# Newton steps on a curve with poles

A quantum particle is confined to a sphere of radius $s$, and its radial wave $\phi(r,E)$ must meet a condition at the surface. The condition is put on the logarithmic derivative $D(E)=s\,\phi'(s,E)/\phi(s,E)$, where the prime means $d/dr$: only energies with $D(E)=D_*$ are allowed. Newton's method finds them by following the tangent at a trial energy to the required value,

$$E_{\rm new}=E-\frac{D(E)-D_*}{dD/dE}.$$

The slope costs almost nothing extra. In Rydberg units, a wave normalized inside the sphere gives $dD/dE=-1/[s\,\phi(s,E)^2]$, so one wave supplies both the value and the tangent. What remains to be set is the starting energy. The example is an empty sphere with $s=3$ bohr, zero angular momentum and $D_*=6$, for which the exact curve is known.

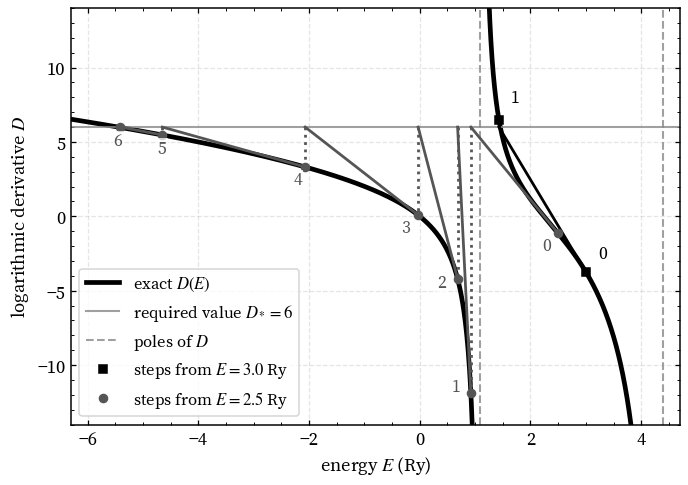

Each sloping line is a tangent, followed up to the horizontal line at 6. From there a dotted line leads to the curve at the new energy, where the next wave is computed.

Compare the two starts, both marked 0. They lie on the same branch, and the solution on that branch is where the thick curve crosses the horizontal line, just to the right of the black square marked 1. The start at 3.0 Ry is farther from this crossing, yet its first step lands beside it. The nearer start, at 2.5 Ry, is carried past the dashed line at 1.1 Ry and onto another branch.

The lengths of the two steps explain this. Going from 2.5 to 3.0 Ry increases the vertical gap to the target from about 7.1 to 9.7, a factor of 1.4. The curve steepens by nearly the same factor, so both first steps are about 1.6 Ry long. The room available is different: 1.9 Ry between the farther start and the pole, but only 1.4 Ry for the nearer one. A tangent carries no warning that a pole lies ahead.

After the crossing, the grey sequence behaves perfectly well. On the left-hand branch the curve bends downwards, so every tangent lies above it and reaches the target line before the curve does. The circles therefore move left without overshooting, and the energy under circle 6 is close to a genuine solution. It is simply the solution of a different state. A small final error $|D-D_*|$ cannot reveal the switch, but the wave can: on the left-hand branch it has no node between the centre and the surface, and on the branch where the search began it has one.

The same argument from curvature identifies a safe place to start. Between the pole at 1.1 Ry and the crossing to its right, the curve bends upwards. Tangents there lie below it, and since the search now moves to the right, they again reach the target line too early rather than too late. Any start in this narrow strip converges to the intended state. Very close to the pole it does so slowly at first: there $D$ varies as one over the distance from the pole, and each step roughly doubles that distance.

If the strip is not known in advance, the poles can serve as fences. They are the energy levels of the same sphere with a hard wall, where $\phi(s)=0$. In a fixed potential $D$ falls all the way from $+\infty$ to $-\infty$ between neighbouring poles, so each such interval holds exactly one solution. A program can then reject any step that leaves the interval and take a midpoint instead. For the start at 2.5 Ry, the midpoint between the pole and the start is 1.8 Ry. The curve there is still below 6, so the solution must lie between 1.1 and 1.8 Ry: one rejected tangent has halved the search range, and the search is still on the right state.